# Reading the doping of graphene from its absorption edge

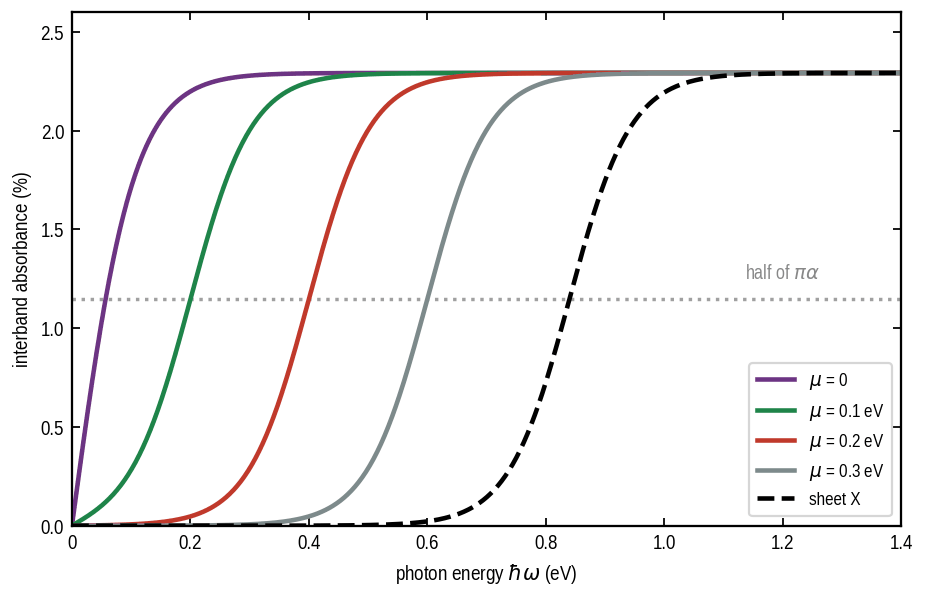

## Finding the rule

**Examiner:** These are calculated curves for graphene at 300 K, with independent electrons in two cone-shaped bands that touch at a point. The chemical potential $\mu$ is measured from that point. Follow the dotted line through the green, red and grey curves.

**Student:** Each crossing lies at a photon energy of $2\mu$. A photon lifts an electron straight up, from $-\hbar\omega/2$ to $+\hbar\omega/2$. If the upper state lies below $\mu$, it's mostly occupied and the transition is blocked.

**Examiner:** And for $\mu=0$?

**Student:** Then nothing is blocked. Absorption has its full value from the smallest photon energy onwards.

**Examiner:** Follow the purple curve to the left edge.

**Student:** It falls to zero! So heat must matter. For a very small photon energy, the two states are almost equally occupied, and stimulated emission cancels absorption.

**Examiner:** How far does that reach?

**Student:** Purple crosses the dotted line near 0.06 eV. With $k_BT=0.026$ eV, that's a little over $2k_BT$. So the $2\mu$ rule needs $\mu$ well above $k_BT$.

## Sheet X

**Examiner:** Sheet X is graphene of unknown doping at the same temperature. What is its chemical potential?

**Student:** I take the photon energy where the dashed curve crosses the dotted line, and halve it. That is far above $k_BT$, so the rule holds. But I get only the size of $\mu$: with holes instead of electrons, the lower states would be empty and the curve would be the same.

**Examiner:** How many more carriers has X than the grey sheet?

**Student:** On a cone, the carriers fill a disc of wave vectors whose radius is proportional to $|\mu|$. Their number therefore grows as $\mu^2$. I divide the dashed crossing by the grey one and square the result: X has nearly twice as many.

**Examiner:** So to double the carriers again, where must the edge go?

**Student:** Up by a factor of $\sqrt2$, to just under 1.2 eV.